# Blackbody Stark shift of a clock transition, with dynamic correction

## Conventions and result

**System.** A model ion at rest in isotropic thermal radiation at temperature $T$. Its clock states are $g={}^1S_0$ and $e={}^3P_0$, labelled as in Al$^+$. Both have $J=0$, so the response is a scalar. Nuclear spin is left out. Coupling is electric dipole.

**Conventions.** SI units.

- The polarisability $\alpha_a(\omega)$ of state $a$ is defined by $\mathbf p=\alpha_a(\omega)\mathbf E$.
- $\langle E^2\rangle$ is the time-averaged square of the full thermal field vector.
- $\Delta\alpha=\alpha_e-\alpha_g$.
- $\delta\nu$ is the change of the clock frequency $(E_e-E_g)/h$ relative to $T=0$.
- $\mathcal P$ marks a principal value.

All dipole lines of both states are taken to lead upward, at $\omega_k>0$. Line $k$ carries the static part $\alpha_k>0$:

$$\alpha_a(\omega)=\sum_{k\in a}\alpha_k\,\frac{\omega_k^2}{\omega_k^2-\omega^2}.$$

**Result.** For $\Delta\alpha(0)\neq0$,

$$\delta\nu=-\frac{\Delta\alpha(0)}{2h}\langle E^2\rangle(1+\eta),\qquad \langle E^2\rangle=\frac{4\sigma T^4}{\varepsilon_0c},$$

and for $k_BT\ll\hbar\omega_k$, to leading order,

$$\eta=\frac{40\pi^2}{21}\,\frac{1}{\Delta\alpha(0)}\left[\sum_{k\in e}\frac{\alpha_k}{y_k^2}-\sum_{k\in g}\frac{\alpha_k}{y_k^2}\right],\qquad y_k=\frac{\hbar\omega_k}{k_BT}.$$

Each line enters with the weight $\pm\alpha_k/\Delta\alpha(0)$. If only one line, at $\omega_0$, is present in the two sums, its weight is 1 and $\eta=(40\pi^2/21)(k_BT/\hbar\omega_0)^2$.

## Route A: photon-number perturbation theory and Planck moments

**A1. One mode.** Quantise the field in a volume $V$. A mode of frequency $\omega$ and polarisation $\boldsymbol\epsilon$ has field amplitude $\sqrt{\hbar\omega/2\varepsilon_0V}$ per quantum. The coupling $-\mathbf d\cdot\mathbf E$ links $|a,n\rangle$ to $|k,n-1\rangle$ and $|k,n+1\rangle$. With $D_k^2=\sum_m|\langle k,m|\mathbf d\cdot\boldsymbol\epsilon|a\rangle|^2$, second order gives

$$\Delta E_a(n)=-\frac{\omega}{2\varepsilon_0V}\sum_kD_k^2\left[\frac{n}{\omega_k-\omega}+\frac{n+1}{\omega_k+\omega}\right].$$

The part that remains at $n=0$ does not depend on $T$, so it drops out of $\delta\nu$. The rest combines to

$$\Delta E_a(n)-\Delta E_a(0)=-\frac{n\omega}{2\varepsilon_0V}\sum_k\frac{2\omega_kD_k^2}{\omega_k^2-\omega^2}=-\frac{n\hbar\omega}{2\varepsilon_0V}\,\alpha_a(\omega),$$

with $\alpha_k=2D_k^2/(\hbar\omega_k)$.

**A2. All modes.** The shift is linear in $n$, so its thermal mean follows from the mean occupation $1/(e^{\hbar\omega/k_BT}-1)$. There are $V\omega^2d\omega/(\pi^2c^3)$ modes in $d\omega$, both polarisations included. Hence

$$\Delta E_a=-\frac{\hbar}{2\varepsilon_0\pi^2c^3}\,\mathcal P\!\!\int_0^\infty\frac{\omega^3\alpha_a(\omega)}{e^{\hbar\omega/k_BT}-1}\,d\omega .$$

The principal value selects the real part of the level shift.

**A3. Static part.** Electric and magnetic energy densities are equal on average, so the total energy density is $\varepsilon_0\langle E^2\rangle$. With $x=\hbar\omega/k_BT$ and $\int_0^\infty x^3dx/(e^x-1)=\pi^4/15$,

$$\langle E^2\rangle=\frac{\pi^2(k_BT)^4}{15\,\varepsilon_0\hbar^3c^3}=\frac{4\sigma T^4}{\varepsilon_0c},\qquad\sigma=\frac{\pi^2k_B^4}{60\hbar^3c^2}.$$

Therefore

$$\Delta E_a=-\tfrac12\langle E^2\rangle\sum_{k\in a}\alpha_kF(y_k),\qquad F(y)=\frac{15}{\pi^4}\,\mathcal P\!\!\int_0^\infty\frac{x^3}{e^x-1}\,\frac{y^2}{y^2-x^2}\,dx .$$

**A4. Expansion.** Use the finite identity

$$\frac{y^2}{y^2-x^2}=\sum_{n=0}^{N-1}\frac{x^{2n}}{y^{2n}}+\frac{x^{2N}}{y^{2N}}\,\frac{y^2}{y^2-x^2}.$$

The moments are $\int_0^\infty x^{2n+3}dx/(e^x-1)=(2n+3)!\,\zeta(2n+4)$, so

$$F(y)=\sum_{n=0}^{N-1}\frac{c_n}{y^{2n}}+R_N,\qquad c_n=\frac{15}{\pi^4}(2n+3)!\,\zeta(2n+4).$$

*Remainder.* For $x<y/2$ the factor $y^2/(y^2-x^2)$ is at most $4/3$, so this range contributes at most $(4/3)c_N/y^{2N}$. The range $x>y/2$, pole included, is bounded by a power of $y$ times $e^{-y/2}$. Thus $R_N=O(y^{-2N})$ as $y\to\infty$.

*Coefficients.* From $5!\,\zeta(6)=8\pi^6/63$ and $7!\,\zeta(8)=8\pi^8/15$,

$$c_0=1,\qquad c_1=\frac{15}{\pi^4}\cdot\frac{8\pi^6}{63}=\frac{40\pi^2}{21},\qquad c_2=\frac{15}{\pi^4}\cdot\frac{8\pi^8}{15}=8\pi^4 .$$

*Type of series.* The ratio $c_{n+1}/c_n=(2n+5)(2n+4)\,\zeta(2n+6)/\zeta(2n+4)$ grows without bound. The series diverges for every finite $y$ and is asymptotic.

**A5. Clock shift.** Take $(\Delta E_e-\Delta E_g)/h$. The $c_0$ terms give $\Delta\alpha(0)$ and the $c_1$ terms give the stated $\eta$. With the prefactor $T^4$, the shift runs as $T^4,T^6,T^8,\dots$

## Route B: pulled cavity modes and the digamma function

**B1. Frequency pull.** Place the ion at $\mathbf r_0$ in a large lossless cavity of volume $V$. An empty-cavity mode has $\mathbf E=q(t)\mathbf u(\mathbf r)$, with $\nabla\times\nabla\times\mathbf u=(\Omega^2/c^2)\mathbf u$ and $\int u^2dV=V$. Maxwell's equations with the ion's dipole as source read

$$\nabla\times\nabla\times\mathbf E+\frac{1}{c^2}\ddot{\mathbf E}=-\mu_0\ddot{\mathbf p}\,\delta(\mathbf r-\mathbf r_0).$$

Project on $\mathbf u$. Insert $\mathbf p=\alpha_a(\omega)q\,\mathbf u(\mathbf r_0)$, which keeps the first order in $1/V$, and let $q$ oscillate at $\omega$:

$$\Omega^2-\omega^2=\omega^2\,\frac{\alpha_a(\omega)u^2(\mathbf r_0)}{\varepsilon_0V}
\quad\Rightarrow\quad
\frac{\omega-\Omega}{\Omega}=-\frac{\alpha_a(\Omega)u^2(\mathbf r_0)}{2\varepsilon_0V}.$$

A positive polarisability lowers the mode frequency.

**B2. Energy.** Represent state $a$ by one oscillator per line, with zero action and the same $\alpha_a(\omega)$. Field and ion then form a linear system with energy $\sum_jI_j\omega_j$, where $I_j$ is the action of normal mode $j$. Switch the coupling on slowly: each $I_j$ is conserved. A mode that held energy $U_j=I_j\Omega_j$ changes its energy by

$$I_j(\omega_j-\Omega_j)=-\frac{U_j\,\alpha_a(\Omega_j)u_j^2(\mathbf r_0)}{2\varepsilon_0V}.$$

Averaged over the position of the ion, $u_j^2(\mathbf r_0)$ equals 1. Let the cavity grow, and let $\rho(\omega)$ be Planck's spectral energy density:

$$\Delta E_a=-\frac{1}{2\varepsilon_0}\,\mathcal P\!\!\int_0^\infty\rho(\omega)\,\alpha_a(\omega)\,d\omega,\qquad \rho(\omega)=\frac{\hbar\omega^3}{\pi^2c^3}\,\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

By the Stefan–Boltzmann law $\int\rho\,d\omega=4\sigma T^4/c$, which equals $\varepsilon_0\langle E^2\rangle$. Dividing by this total gives $\Delta E_a=-\frac12\langle E^2\rangle\sum_k\alpha_kF(y_k)$, where $F$ is the normalised Planck average of $y^2/(y^2-x^2)$.

**B3. Closed form.** Split the integrand with

$$\frac{x^3}{y^2-x^2}=-x+\frac{x\,y^2}{y^2-x^2}.$$

The first term needs $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$. For the second, Binet's formula states, for $\mathrm{Re}\,z>0$,

$$\int_0^\infty\frac{t\,dt}{(t^2+z^2)(e^{2\pi t}-1)}=\frac12\left[\ln z-\frac{1}{2z}-\psi(z)\right].$$

Let $z\to ia$ from the right half-plane, with $a>0$. On the left, the real part becomes the principal value. On the right, $1/(2ia)$ is imaginary and drops out:

$$\mathcal P\!\!\int_0^\infty\frac{t\,dt}{(t^2-a^2)(e^{2\pi t}-1)}=\frac12\left[\ln a-\mathrm{Re}\,\psi(ia)\right].$$

With $x=2\pi t$ and $a=y/2\pi$,

$$F(y)=\frac{15}{\pi^4}\left\{\frac{y^4}{2}\left[\mathrm{Re}\,\psi\!\left(\frac{iy}{2\pi}\right)-\ln\frac{y}{2\pi}\right]-\frac{\pi^2y^2}{6}\right\}.$$

This holds for every $y>0$.

**B4. Large $y$.** Stirling's series for $\psi(z)$ holds in sectors that include the imaginary axis away from the origin. On that axis it gives

$$\mathrm{Re}\,\psi(ia)-\ln a\sim\frac{1}{12a^2}+\frac{1}{120a^4}+\frac{1}{252a^6}+\frac{1}{240a^8}+\cdots$$

Insert $a=y/2\pi$ and multiply by $y^4/2$:

- first term: $\pi^2y^2/6$, which cancels the last term of $F$;
- second term: $\pi^4/15$, which gives 1 in $F$;
- third term: $8\pi^6/(63y^2)$, which gives $(40\pi^2/21)/y^2$;
- fourth term: $8\pi^8/(15y^4)$, which gives $8\pi^4/y^4$.

Hence

$$F(y)\sim1+\frac{40\pi^2}{21\,y^2}+\frac{8\pi^4}{y^4}+\cdots$$

The difference $(\Delta E_e-\Delta E_g)/h$ is again the stated result.

The closed form of $F(y)$ passes through a maximum and falls towards small $y$, while the two truncated series keep rising there. The series are cut after their $y^{-2}$ and $y^{-4}$ terms, and $y$ is the only parameter. Towards large $y$ the three curves merge and approach the static limit 1.

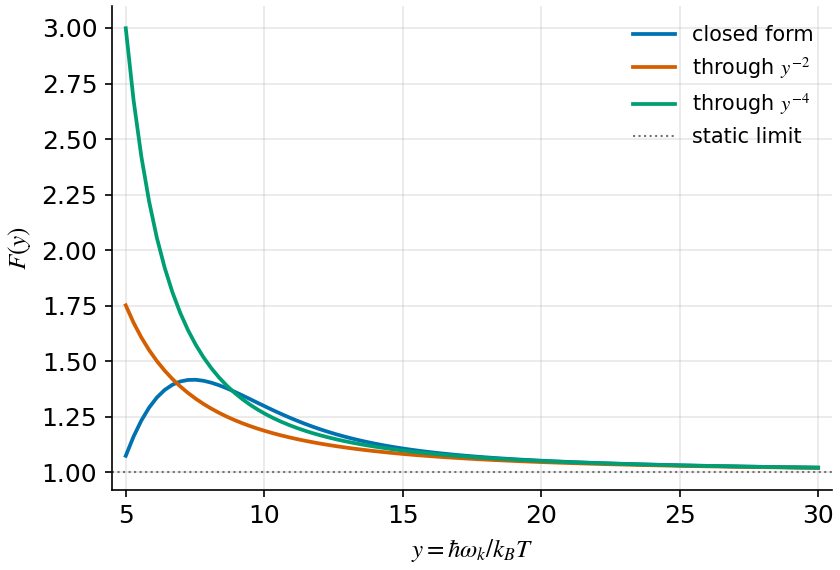

## What each route assumes

**Both routes**

- Isotropic Planck radiation, electric dipole coupling, scalar response, an ion at rest.
- Shift of first order in the field's energy density.
- $k_BT\ll\hbar\omega_k$ for the expansion of $F$, but not for its integral form.

**Route A**

- A quantised field, with the ion–field coupling treated in second order.
- A thermal mean occupation for each mode.
- Term-by-term Planck moments, with the remainder bounded as in A4.

**Route B**

- A classical field equation and a linear oscillator model with the state's polarisability.
- Conserved actions during slow switching, and no cavity mode on resonance before the large-volume limit.
- An average over the ion's position; Planck's law enters through the mode energies.
- Binet's formula and Stirling's series in place of moments.

## Near-cancelling polarisabilities: a model ion

Give each clock state one effective line. The assumed static polarisabilities are $\alpha_g=24$ and $\alpha_e=25$ in units of $4\pi\varepsilon_0a_0^3$. The assumed line energies are $\hbar\omega_g=8$ eV and $\hbar\omega_e=7$ eV. Then

$$\eta=\frac{40\pi^2}{21}\left[\frac{1}{y_e^2}+\frac{\alpha_g}{\Delta\alpha(0)}\left(\frac{1}{y_e^2}-\frac{1}{y_g^2}\right)\right].$$

The second term is enlarged by $\alpha_g/\Delta\alpha(0)$. It vanishes if the two line energies coincide.

At $T=300$ K the model gives:

| Quantity | Value |
|---|---|
| $\sqrt{\langle E^2\rangle}$ | 831.9 V/m |
| $y_g$ | 309 |
| $y_e$ | 271 |
| static shift, $\eta$ set to 0 | −0.00861 Hz |
| $\eta$, leading order | 0.00170 |
| next term of $\eta$, from $c_2$ | 1.58 × 10⁻⁶ |
| $\delta\nu$ with leading $\eta$ | −0.008626 Hz |

Here $\eta$ is 6.62 times the value $(40\pi^2/21)/y_e^2$ of the excited-state line alone.

**Complete static cancellation.** Set $\alpha_e=\alpha_g$ and keep the line energies. Then $\eta$ is undefined, but the shift stays finite:

$$\delta\nu\simeq-\frac{\langle E^2\rangle}{2h}\,\frac{40\pi^2}{21}\,\alpha_g\left(\frac{1}{y_e^2}-\frac{1}{y_g^2}\right)\propto T^6 .$$

For the model ion with both polarisabilities equal to $\alpha_g$ this is −1.24 × 10⁻⁵ Hz at 300 K. At this order, doubling $T$ multiplies the shift by $2^6$.